Klein–Nishina formula and the limits of the total cross section

1. Premises and conventions

I want the cross section for a photon of four-momentum k to scatter from an electron of four-momentum p, leaving a photon k′ and an electron p′. My premises are these.

(a) The electron is a free Dirac particle of mass m and charge −e, at rest before the collision. It couples to the photon field through the interaction Lagrangian density e ψ̄γ^μψ A_μ.

(b) The final state holds one electron and one photon, and I take the amplitude at order e², which is tree level.

(c) The initial electron is unpolarised and I sum over its final spin. The photons first have definite linear polarisations. In section 7 I average over the initial one and sum over the final one.

I use ħ = c = 1 and Heaviside–Lorentz units, so that e² = 4πα, with α the fine-structure constant. The metric is (+, −, −, −). The photon energies are ω and ω′, and θ is the angle between the two photon directions. I define

x = ω/m,  r_e = α/m.

In SI units these are x = ħω/(mc²) and r_e = αħ/(mc).

The polarisation four-vectors ε and ε′ are real, with ε² = ε′² = −1 and ε·k = ε′·k′ = 0. A capital letter stands for the contraction of the corresponding four-vector with the Dirac matrices: P = γ·p, K = γ·k, E = γ·ε, and likewise P′, K′, E′. The spinors u = u(p) and u′ = u(p′) obey (P − m)u = 0 and ū′(P′ − m) = 0. They are normalised to ūu = 2m, so that the spin sum is Σ uū = P + m.

From γ^μγ^ν + γ^νγ^μ = 2g^μν I have, for any four-vectors v and w,

VW + WV = 2 v·w,  V² = v²,  VWV = 2(v·w)V − v²W.  (1)

In particular K² = K′² = 0, E² = E′² = −1 and P² = m². I also use the trace theorems. A trace is cyclic, it is unchanged when the order of its Dirac matrices is reversed, and it vanishes for an odd number of them. For two and four factors,

Tr[V₁V₂] = 4 v₁·v₂,

Tr[V₁V₂V₃V₄] = 4[(v₁·v₂)(v₃·v₄) − (v₁·v₃)(v₂·v₄) + (v₁·v₄)(v₂·v₃)].  (2)

2. Kinematics

With p = (m, 0, 0, 0) I introduce the two invariants

κ = p·k = mω,  κ′ = p·k′ = mω′.

Conservation of four-momentum reads p + k = p′ + k′. I square it as it stands, and again in the form p − k′ = p′ − k. Since p² = p′² = m² and k² = k′² = 0, the results are

p′·k′ = κ,  p′·k = κ′.  (3)

Squaring p′ = p + k − k′ gives κ − κ′ = k·k′, that is, m(ω − ω′) = ωω′(1 − cos θ). I divide by mω′ and give the energy ratio a name:

y ≡ ω/ω′ = 1 + x(1 − cos θ),  ω′ = ω/[1 + x(1 − cos θ)].  (4)

So y runs from 1 in the forward direction to 1 + 2x in the backward direction. With λ = 2π/ω, the same relation gives the wavelength shift, which in SI units is

λ′ − λ = (h/mc)(1 − cos θ).  (5)

The electron takes up the kinetic energy ω − ω′. This is greatest at θ = π, where it equals 2xω/(1 + 2x).

3. The amplitude

Premise (a) gives the Feynman rules. Each vertex contributes ieγ^μ, an internal electron of momentum v contributes i(V + m)/(v² − m²), and each external photon contributes its polarisation vector.

At order e² there are two diagrams. In the first the electron line absorbs k and then emits k′, so the internal momentum is p + k and the denominator is (p + k)² − m² = 2κ. In the second it emits k′ and then absorbs k, so the internal momentum is p − k′ and the denominator is (p − k′)² − m² = −2κ′. The diagrams differ by an exchange of two bosons, so I add them with no further sign. Their sum is iℳ, and the common factor is (ie)²i = −ie². Hence

ℳ = −e² ū′[E′(P + K + m)E/(2κ) − E(P − K′ + m)E′/(2κ′)]u.  (6)

Before choosing a gauge I show that ℳ does not depend on the choice. I replace E by K in (6). In the first term, K² = 0 and the Dirac equation give

(P + K + m)Ku = [2κ + K(m − P)]u = 2κu,

so this term becomes ū′E′u. In the second term I write P − K′ = P′ − K and use (3):

ū′K(P′ − K + m) = ū′[2κ′ + (m − P′)K] = 2κ′ū′.

This term becomes −ū′E′u, and the two cancel. If instead I replace E′ by K′, the relations ū′K′(P′ + K′ + m) = 2κū′ and (P − K′ + m)K′u = 2κ′u give ū′Eu − ū′Eu = 0.

I may therefore add any multiple of k to ε, and any multiple of k′ to ε′. I use this freedom to remove both time components in the rest frame of the initial electron, so that

ε·p = ε′·p = 0.  (7)

By (1), P now anticommutes with E and with E′. Then (P + m)Eu = E(m − P)u = 0, and in the same way (P + m)E′u = 0. The terms P + m drop out of both numerators of (6), which leaves

ℳ = −(e²/2) ū′Γu,  Γ = E′KE/κ + EK′E′/κ′.  (8)

4. The spin sum as four traces

For a real four-vector v, γ⁰V†γ⁰ = V. The complex conjugate of ū′Γu is therefore ūΓᵣu′, where Γᵣ has the factors of each product in reverse order:

Γᵣ = EKE′/κ + E′K′E/κ′.

I write ⟨|ℳ|²⟩ for |ℳ|² averaged over the two initial spins and summed over the two final spins. The average supplies a factor 1/2, and squaring (8) supplies e⁴/4. The spin sums turn the product into a trace:

⟨|ℳ|²⟩ = (e⁴/8) Tr[(P′ + m)Γ(P + m)Γᵣ]
= (e⁴/8)[T₁/κ² + T₂/κ′² + (T₃ + T₄)/(κκ′)],  (9)

where

T₁ = Tr[(P′ + m)E′KE(P + m)EKE′],
T₂ = Tr[(P′ + m)EK′E′(P + m)E′K′E],
T₃ = Tr[(P′ + m)E′KE(P + m)E′K′E],
T₄ = Tr[(P′ + m)EK′E′(P + m)EKE′].

Reversing the order of the factors in T₄ and using cyclicity gives T₃, so T₄ = T₃. Three scalar products involving the polarisations remain, and I abbreviate them as

η = ε·ε′,  q = k·ε′,  q′ = k′·ε.

From p′ = p + k − k′, transversality and (7), I also have

p′·ε′ = q,  p′·ε = −q′.  (10)

5. Evaluating the traces

I work on T₁ from the middle outwards, applying (1) three times:

E(P + m)E = P − m,
K(P − m)K = 2κK,
E′KE′ = 2qE′ + K.

The mass term of P′ + m now multiplies a single Dirac matrix and has zero trace. With (2), (3) and (10),

T₁ = 2κ Tr[P′(2qE′ + K)] = 8κ(κ′ + 2q²).  (11)

For T₂ the corresponding steps are E′(P + m)E′ = P − m, then K′(P − m)K′ = 2κ′K′, then EK′E = 2q′E + K′. Because p′·ε = −q′, the polarisation term enters with the opposite sign:

T₂ = 2κ′ Tr[P′(2q′E + K′)] = 8κ′(κ − 2q′²).  (12)

In the interference term I split P′ + m = (P + m) + K − K′ and write T₃ = X + Y − Z for the three resulting traces, in that order.

For X, I move the first factor P + m to the right until it meets the second. The rules I need are

(P + m)E′ = E′(m − P),
(m − P)K = K(m + P) − 2κ,
(m + P)E = E(m − P).

Since (m − P)(P + m) = 0, the term that passes all the way through vanishes, and what is left is

(P + m)E′KE(P + m) = −2κE′E(P + m).

In X the remaining mass term comes with five Dirac matrices and drops out. P commutes with the product E′E, because it anticommutes with each factor, and E′EE′ = 2ηE′ + E. Thus

X = −2κ Tr[P(2ηE′ + E)K′E].

Of the three terms in (2), the first and the last vanish by (7). The middle one gives −4κ′(2ηε′ + ε)·ε = −4κ′(2η² − 1), and so

X = 8κκ′(2η² − 1).

In Y and Z the mass term comes with seven Dirac matrices and drops out as well. For Y, I use KE′K = 2qK, carry the last E round to the front, and use EKE = K:

Y = Tr[KE′KEPE′K′E] = 2q Tr[KEPE′K′E] = 2q Tr[KPE′K′] = −8κ′q².

The last step is (2) with ε′·k′ = 0 and ε′·p = 0. For Z, I carry the final pair K′E round to the front and use K′EK′ = 2q′K′. I then carry the last E′ round and use E′K′E′ = K′:

Z = Tr[K′E′KEPE′K′E] = 2q′ Tr[K′E′KEPE′] = 2q′ Tr[K′KEP] = −8κq′².

Here the last step uses ε·k = 0 and ε·p = 0. Together,

T₃ = 8κκ′(2η² − 1) − 8κ′q² + 8κq′².  (13)

The three contributions to the bracket in (9) are now

T₁/κ² = 8κ′/κ + 16q²/κ,
T₂/κ′² = 8κ/κ′ − 16q′²/κ′,
2T₃/(κκ′) = 32η² − 16 − 16q²/κ + 16q′²/κ′.

The terms in q² and q′² cancel in the sum. With κ′/κ = ω′/ω, I obtain

⟨|ℳ|²⟩ = e⁴[ω′/ω + ω/ω′ − 2 + 4η²].  (14)

6. Flux and phase space

For the normalisation of section 1, the cross section is the squared amplitude times the two-body phase space, divided by the flux factor 4p·k = 4mω:

dσ = ⟨|ℳ|²⟩ dΦ/(4mω),

dΦ = (2π)⁴ δ⁴(p + k − p′ − k′) d³k′/[(2π)³2ω′] · d³p′/[(2π)³2p′⁰].

The integral over d³p′ removes the three momentum delta functions and fixes the electron energy at

p′⁰ = √(m² + ω² + ω′² − 2ωω′ cos θ).

With d³k′ = ω′² dω′ dΩ, where dΩ is the solid-angle element of the outgoing photon, this leaves

dΦ = [ω′/(16π²p′⁰)] δ(ω′ + p′⁰ − m − ω) dω′ dΩ.

The argument of the last delta function depends on ω′ both directly and through p′⁰. I differentiate it at fixed θ and evaluate the derivative at the zero, where p′⁰ + ω′ = m + ω:

1 + (ω′ − ω cos θ)/p′⁰ = [m + ω(1 − cos θ)]/p′⁰ = mω/(ω′p′⁰).

The second equality is (4). The integral over ω′ divides by this derivative, so p′⁰ cancels and dΦ = ω′² dΩ/(16π²mω). Therefore

dσ/dΩ = (ω′/ω)² ⟨|ℳ|²⟩/(64π²m²).  (15)

I insert (14) and use e⁴/(64π²m²) = α²/(4m²) = r_e²/4. The cross section for definite linear polarisations is

dσ/dΩ = (r_e²/4)(ω′/ω)²[ω′/ω + ω/ω′ − 2 + 4(ε·ε′)²].  (16)

7. Unpolarised photons

I put the incoming photon along the third axis and the outgoing one along (sin θ, 0, cos θ). For the spatial parts of the polarisation vectors I choose

incoming: (0, 1, 0) and (1, 0, 0),
outgoing: (0, 1, 0) and (cos θ, 0, −sin θ).

In each pair the first vector is normal to the scattering plane and the second lies in it. Then η² is 1 when both are normal, cos²θ when both lie in the plane, and 0 for the two mixed combinations.

Summed over the four combinations, the bracket of (16) is 4(ω′/ω + ω/ω′ − 2) + 4(1 + cos²θ), which equals 4(ω′/ω + ω/ω′ − sin²θ). The average over the incoming polarisation halves this. The result is the Klein–Nishina formula,

dσ/dΩ = (r_e²/2)(ω′/ω)²[ω′/ω + ω/ω′ − sin²θ],  (17)

with ω′ given by (4). I have made no expansion in x, so under premises (a) to (c) it holds for every x > 0.

As x → 0, y → 1 at every angle, and (17) becomes the Thomson cross section

(dσ/dΩ)_T = (r_e²/2)(1 + cos²θ).  (18)

The integral of 1 + cos²θ over the sphere is 16π/3, so the Thomson total is

σ_T = (8π/3) r_e².

To compare (17) with (18) at finite x, I write (17) as (r_e²/2)(1/y + 1/y³ − sin²θ/y²) and subtract:

(dσ/dΩ)_T − dσ/dΩ = (r_e²/2)[(1 − 1/y)(1 + 1/y²) + (1 − 1/y²) cos²θ].

At θ = 0, y = 1 and the difference vanishes, so the forward cross section is r_e² at every energy. At any other angle y > 1, the first term is positive and the second is non-negative. The Klein–Nishina value then lies below the Thomson value, and it follows that σ < σ_T for every x > 0.

8. The total cross section

I take y as the integration variable. From (4), 1 − cos θ = (y − 1)/x. After the azimuthal integration the solid-angle element is 2π dy/x, and

sin²θ = (1 − cos θ)(1 + cos θ) = 2(y − 1)/x − (y − 1)²/x².

Sorting the integrand by powers of y gives

1/y + 1/y³ − sin²θ/y² = 1/x² + (1 − 2/x − 2/x²)/y + (1 + 2x)/(x²y²) + 1/y³.

I integrate from y = 1 to y = 1 + 2x. The four terms give, in order,

2/x,
(1 − 2/x − 2/x²) ln(1 + 2x),
2/x,
1/2 − 1/[2(1 + 2x)²].

I call their sum G(x). The prefactor is (r_e²/2)(2π/x) = πr_e²/x, and πr_e² = 3σ_T/8. Thus

σ = (3σ_T/8) G(x)/x,  (19)

G(x) = (1 − 2/x − 2/x²) ln(1 + 2x) + 4/x + 1/2 − 1/[2(1 + 2x)²].  (20)

9. The limit of small x

For x < 1/2 the power series of ln(1 + 2x) and of 1/(1 + 2x)² converge. To find σ through x³ I need G through x⁴. The logarithm is multiplied by 1/x², so I need it through x⁶:

ln(1 + 2x) = 2x − 2x² + (8/3)x³ − 4x⁴ + (32/5)x⁵ − (32/3)x⁶ + O(x⁷).

If lₙ is the coefficient of xⁿ in this series, with lₙ = 0 for n < 1, the coefficient of xⁿ in the first term of (20) is lₙ − 2lₙ₊₁ − 2lₙ₊₂. This gives

(1 − 2/x − 2/x²) ln(1 + 2x) = −4/x + (2/3)x + (2/3)x² − (32/15)x³ + (68/15)x⁴ + O(x⁵).

The constant term is zero, and the pole cancels the 4/x in (20). The binomial series gives the rest:

1/2 − 1/[2(1 + 2x)²] = 2x − 6x² + 16x³ − 40x⁴ + O(x⁵).

Adding the pieces,

G(x) = (8/3)x − (16/3)x² + (208/15)x³ − (532/15)x⁴ + O(x⁵),

and multiplication by 3/(8x) gives

σ = σ_T[1 − 2x + (26/5)x² − (133/10)x³ + O(x⁴)].  (21)

I can trace the linear term back to (17). The combination y + 1/y equals 2 + (y − 1)²/y, so the bracket of (17) differs from 1 + cos²θ at second order in x. The first-order change comes from the factor (ω′/ω)² of (15):

dσ/dΩ = (r_e²/2)(1 + cos²θ)[1 − 2x(1 − cos θ)] + O(x²).

The part odd in cos θ integrates to zero, and the remainder is σ_T(1 − 2x), in agreement with (21).

10. The limit of large x

For x > 1/2 I expand in 1/x instead:

ln(1 + 2x) = ln 2x + 1/(2x) + O(1/x²).

In (20), the terms of order 1/x are 1/(2x) from this expansion, −(2/x) ln 2x from the prefactor of the logarithm, and 4/x. The last term of (20) is of order 1/x². Hence

G(x) = ln 2x + 1/2 + (9/2 − 2 ln 2x)/x + O((ln x)/x²).

The third term tends to zero as x → ∞, and the leading behaviour is

σ ≈ (3/8) σ_T (ln 2x + 1/2)/x,  x ≫ 1.  (22)

The logarithm is the integral of the term 1/y in the integrand of section 8, and the constant 1/2 is the limit of the integral of 1/y³. The total cross section thus falls to zero as (ln x)/x.

The photon energy x = ω/m, the only parameter of σ/σ_T, runs along a logarithmic axis in the figure, where I compare the closed form (19) with the series (21) through x³ and with the large-x form (22), drawing each approximation at zero where it would be negative. The cross section falls steadily from the Thomson value, following the series at small x, parting from it well before x = 1/2, and approaching (22) for x ≫ 1. The vertical line marks the molybdenum Kα energy of the next section, x = 0.03425, which lies where the series holds.

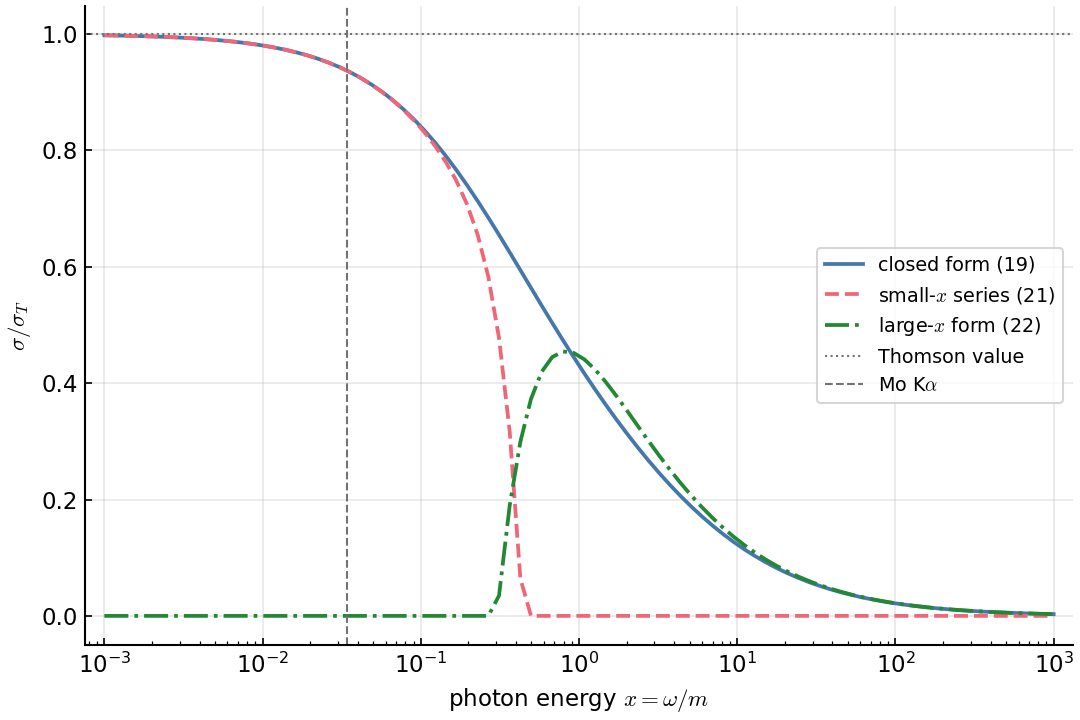

11. Illustration: molybdenum Kα on graphite

I take the molybdenum Kα line as an unpolarised, monochromatic beam with a photon energy of 17.5 keV. I model the graphite by assuming that all 6 electrons of each carbon atom are free, at rest, and scatter independently according to (17). The numbers below are those of this model.

The wavelength is λ = 0.708 Å. With mc² = 511.0 keV, I find x = 0.03425. The scales of the cross section are r_e = 2.818 × 10⁻¹³ cm and σ_T = 6.652 × 10⁻²⁵ cm².

Equations (4), (17) and (18) give the scattered photon energy, the differential cross section and its ratio to the Thomson value:

θ = 0:  17.50 keV,  7.94 × 10⁻²⁶ cm²/sr,  ratio 1
θ = π/4:  17.33 keV,  5.84 × 10⁻²⁶ cm²/sr,  ratio 0.980
θ = π/2:  16.92 keV,  3.72 × 10⁻²⁶ cm²/sr,  ratio 0.936
θ = 3π/4:  16.53 keV,  5.33 × 10⁻²⁶ cm²/sr,  ratio 0.895
θ = π:  16.38 keV,  6.97 × 10⁻²⁶ cm²/sr,  ratio 0.878

The ratio falls from each angle to the next. By (5), the wavelength shift is 0.0243 Å at θ = π/2 and 0.0485 Å at θ = π. At θ = π the electron takes up its greatest kinetic energy, 1.12 keV.

The closed form (19), with (20), gives

σ = 6.234 × 10⁻²⁵ cm² per electron,  σ/σ_T = 0.93711.

Since x < 1/2, the series (21) applies. Through the linear term it gives σ/σ_T = 0.93151, and through the quadratic term it gives 0.93761. The latter exceeds the closed form by 4.9 × 10⁻⁴, which is less than the magnitude of the cubic term, (133/10)x³ = 5.3 × 10⁻⁴.

For the electron density I use the compiled lattice constants of graphite, a = 2.461 Å (300 K, Wikipedia) and c = 6.7076 Å (297 K, Lebedeva 2016). I assume a hexagonal cell that holds 4 atoms, in two layers. Its volume is (√3/2)a²c = 35.2 Å³, so the electron density is n = 6.82 × 10²³ cm⁻³.

With independent scatterers, a slice of thickness dz removes the fraction nσ dz of the photons that have not yet scattered. Their number therefore decays with depth z as exp(−nσz), where

nσ = 0.425 cm⁻¹,

and the mean free path is 1/(nσ) = 2.35 cm. In a plate of thickness d = 1 mm at normal incidence, the fraction of the photons that scatter at least once is 1 − exp(−nσd) = 4.16 %. With σ_T in place of σ, the same model gives 4.44 %.